PELLICLE TEMPERATURE AND RADIATIVE COOLING: HOW THE FILM RESPONDS TO A CHANGE

A free-standing pellicle in vacuum that loses heat by radiation alone settles at a temperature Tₛ fixed by the absorbed flux, the emissivity and the temperature of the surroundings. When the exposure stops, its heat capacity enters as well and sets the pace of cooling. This page derives both laws and uses them to predict what happens when one parameter is changed.

1. Premises and symbols

T is the film temperature, uniform across the film and through its thickness d. Conduction to the frame and to gas is left out of the model. The surroundings enclose both faces and radiate as a black body at T₀.

q is the absorbed power per unit film area, with the area counted once. It is constant during exposure and zero afterwards.

ε is the total hemispherical emissivity of each face. It is independent of temperature and equals the fraction of the surroundings' thermal radiation that the film absorbs.

σ is the Stefan–Boltzmann constant. C = ρcd is the heat capacity per unit film area, with density ρ and specific heat c, both constant.

2. The two laws

Each face emits εσT⁴ and absorbs εσT₀⁴. With two faces the energy balance is

C dT/dt = q − 2εσ(T⁴ − T₀⁴).

In the steady state the left side is zero, so

(1)  Tₛ⁴ = T₀⁴ + q/(2εσ).

Below Tₛ the right side of the balance is positive and above Tₛ it is negative, so the film approaches Tₛ from either side.

After exposure q = 0. If T⁴ ≫ T₀⁴ during the whole fall, T₀⁴ can be dropped, which leaves C dT/dt = −2εσT⁴. Then

d(T⁻³)/dt = −3T⁻⁴ dT/dt = 6εσ/C,

and integration from the starting temperature Tᵢ gives

(2)  T⁻³ = Tᵢ⁻³ + 6εσt/C.

The time to reach an end temperature Tₑ is therefore t = C(Tₑ⁻³ − Tᵢ⁻³)/(6εσ).

If T₀ is kept, the variables still separate. With x = T/T₀ the integrand is 1/(x⁴ − 1), and the time is

(3)  t = C/(2εσT₀³) · [F(Tᵢ/T₀) − F(Tₑ/T₀)],
     F(x) = ¼ ln[(x − 1)/(x + 1)] − ½ arctan x,

for Tᵢ > Tₑ > T₀. Differentiating F returns 1/(x⁴ − 1).

Law (2) gives a shorter time than law (3), because it omits the radiation received from the surroundings. At each temperature the time per kelvin by law (3) exceeds that by law (2) by the factor T⁴/(T⁴ − T₀⁴), which is largest at the end of the fall. The ratio of the two times therefore lies between 1 and 1/[1 − (T₀/Tₑ)⁴].

One more consequence is useful below. At the moment the exposure stops, the film is still radiating a net power q per unit area. A film that starts from its steady state therefore begins to cool at the rate q/C, whatever its emissivity.

3. The reference case

The model is a carbon nanotube film with ε = 0.4, an absorbed flux of 2 W/cm² and surroundings at 300 K. Its assumed density is 500 kg/m³, its assumed specific heat 1500 J/(kg K) and its assumed thickness 40 nm. The results below belong to this model.

These values give C = 0.0300 J/(m² K). Law (1) gives Tₛ = 819 K, and the initial cooling rate is q/C = 667 K/ms.

Take Tₑ = 600 K as the end temperature. The time from Tₛ to Tₑ is 0.619 ms by law (2) and 0.644 ms by law (3). Their ratio is 1.041, below the bound of 1.067 derived above.

4. The question

One parameter of the reference case is changed and the others are held. The film reaches its new steady state, and then the exposure stops. In which direction, and by how much, do these two quantities change?

– the steady temperature Tₛ
– the cooling time from the new Tₛ to 600 K

The changes are:

A. The emissivity is halved, to 0.2.
B. The absorbed flux is doubled, to 4 W/cm².
C. The thickness is doubled, to 80 nm, with q and ε held.
D. The surroundings are warmed to 400 K.
E. The emissivity is raised slightly, to 0.42.

Try to settle the signs before reading on. Cooling times in the answers come from law (3) unless law (2) is named.

5. Answers

A. Half the emissivity

Reasoning. The film must still radiate q, but each face is half as effective. The difference Tₛ⁴ − T₀⁴ must therefore double. The new fourth power is 2Tₛ⁴ − T₀⁴, which is less than 2Tₛ⁴, so Tₛ rises by a factor below 2^(1/4) = 1.189.

Cooling is slower for two reasons. At any given temperature the net loss is halved, which doubles the time over the old temperature range. The film also starts hotter and has an extra range to cross. The cooling time must more than double, even though the initial rate q/C is unchanged.

Calculation. Law (1) gives Tₛ = 971 K, a rise of 153 K and a factor of 1.187. The cooling time becomes 1.62 ms, which is 2.51 times the reference value.

B. Twice the absorbed flux

Reasoning. Law (1) contains q and ε through the ratio q/ε. Doubling q therefore gives the same steady temperature as halving ε.

The cooling times differ, because q is absent from the balance after exposure. The film cools from its new Tₛ to the old one and then follows the reference curve. The added time is the time needed for that first stretch. There the cooling rate falls from 2q/C to q/C, where q is the reference flux. For a temperature rise ΔT the added time thus lies between CΔT/(2q) and CΔT/q, that is, between 0.115 ms and 0.229 ms.

Calculation. Tₛ = 971 K, as in A. The cooling time is 0.808 ms, longer than the reference by 0.164 ms and inside the predicted interval. It is half the time found in A: the two films cover the same temperature range, and the film in B has twice the emissivity.

The cooling time also has a ceiling. As q grows without limit, Tᵢ/T₀ tends to infinity and F(Tᵢ/T₀) tends to −π/4. Within the model, no flux can make the time to 600 K exceed 1.05 ms.

C. Twice the thickness

Reasoning. Thickness enters through C, and C is absent from law (1). With q and ε held, Tₛ stays where it was. In laws (2) and (3) the time is proportional to C, so the cooling time doubles. The initial cooling rate q/C is halved.

Calculation. Tₛ remains 819 K. The cooling time rises from 0.644 ms to 1.29 ms, and the initial rate drops to 333 K/ms.

The condition that q is held matters. If the thicker film also absorbed twice the flux at the same ε, changes B and C would act together. Tₛ would rise to 971 K and the cooling time would be twice that of B, or 1.62 ms. This equals the time in A, because the ratio C/ε and the temperature range are the same.

D. Warmer surroundings

Reasoning. Warmer surroundings send more radiation to the film, so Tₛ rises. It rises by much less than the surroundings do. Differentiating law (1) at constant q and ε gives

dTₛ/dT₀ = (T₀/Tₛ)³.

This slope grows with T₀. Its values at the two ends of the change bracket the rise between 4.92 K and 11.3 K.

The cooling time increases, because the film starts hotter and its net loss is smaller at every temperature on the way down. Over the old temperature range, the time per kelvin grows by the factor (T⁴ − T₀⁴)/(T⁴ − T₀′⁴), where T₀′ is the new temperature of the surroundings. This factor runs from 1.041 at the old Tₛ to 1.168 at Tₑ.

Calculation. Law (1) gives Tₛ = 826 K, a rise of 7.86 K for surroundings warmer by 100 K. The old temperature range now takes 1.099 times as long, inside the predicted interval. With the extra range at the top, the full cooling time is 0.720 ms, or 1.117 times the reference value.

Law (2) is the wrong tool for this change. It registers the surroundings through the starting temperature and predicts an increase of 0.0114 ms, less than half of the 0.0756 ms from law (3).

E. A slightly higher emissivity

Reasoning. A better emitter runs cooler. For a small change Δε, law (1) gives

ΔTₛ/Tₛ ≈ −¼ [1 − (T₀/Tₛ)⁴] Δε/ε.

The factor ¼ comes from the fourth power, and the bracket accounts for the surroundings. The slope becomes less steep as ε increases, so this linear estimate overstates the fall. The cooling time shrinks by more than the factor 1/(1 + Δε/ε), since the film also starts cooler.

Calculation. The linear estimate is a fall of 10.0 K. Law (1) gives a fall of 9.74 K, to 809 K. The cooling time is 0.599 ms, which is 0.9302 times the reference value. The emissivity ratio alone would give 0.9524.

6. Results side by side

Case | Tₛ (K) | time by (2) (ms) | time by (3) (ms)
Reference | 819 | 0.619 | 0.644
A, half ε | 971 | 1.56 | 1.62
B, twice q | 971 | 0.780 | 0.808
C, twice d | 819 | 1.24 | 1.29
D, warmer surroundings | 826 | 0.630 | 0.720
E, slightly higher ε | 809 | 0.575 | 0.599

To predict another change, ask two questions in order. Does it alter q/ε or T₀? If so, the steady temperature moves. Does it alter C/ε, T₀ or the starting temperature? If so, the cooling time to a fixed Tₑ moves. Cases A and B show why both questions are needed: the two films reach the same steady temperature, yet one takes twice as long to cool.

The cooling curves of A and B start together at 971 K and then separate, with B reaching the line at Tₑ = 600 K in half the time. The curves show the film temperature by law (3) after the exposure stops, for the reference case and changes A, B and C, with the surroundings at 300 K and all other parameters at their reference values. The curve of C starts at the reference temperature but takes twice as long to fall to Tₑ.

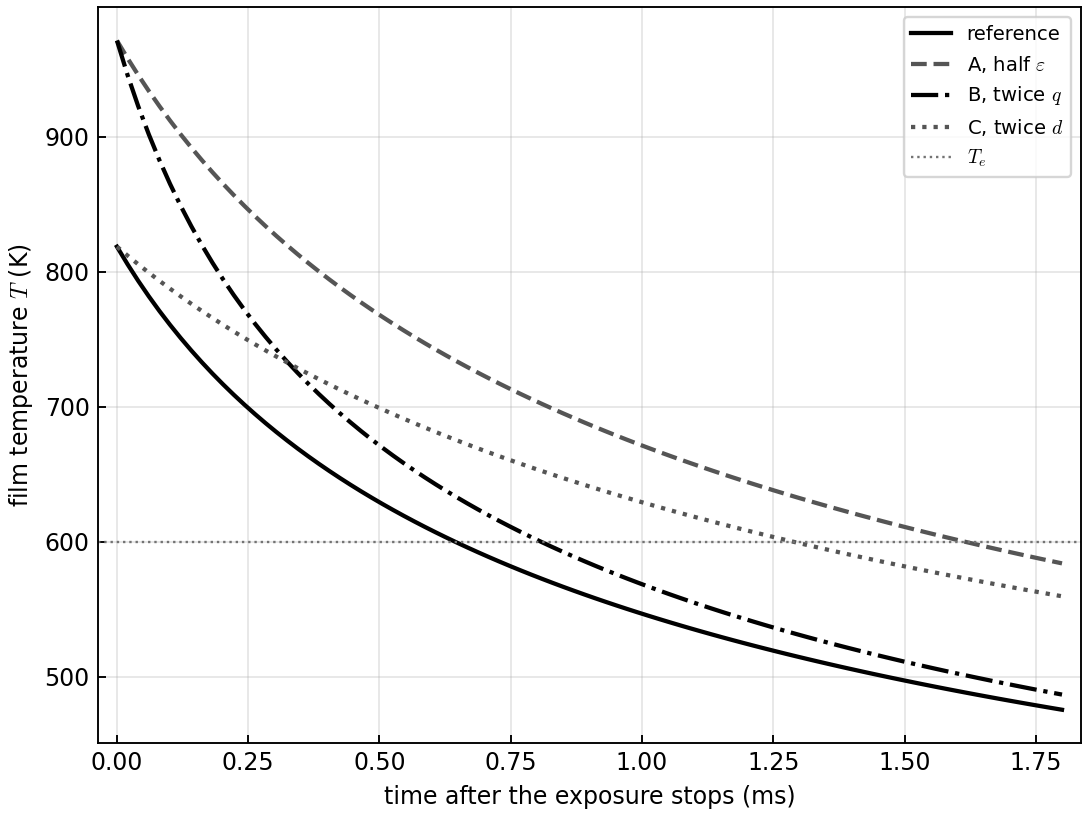

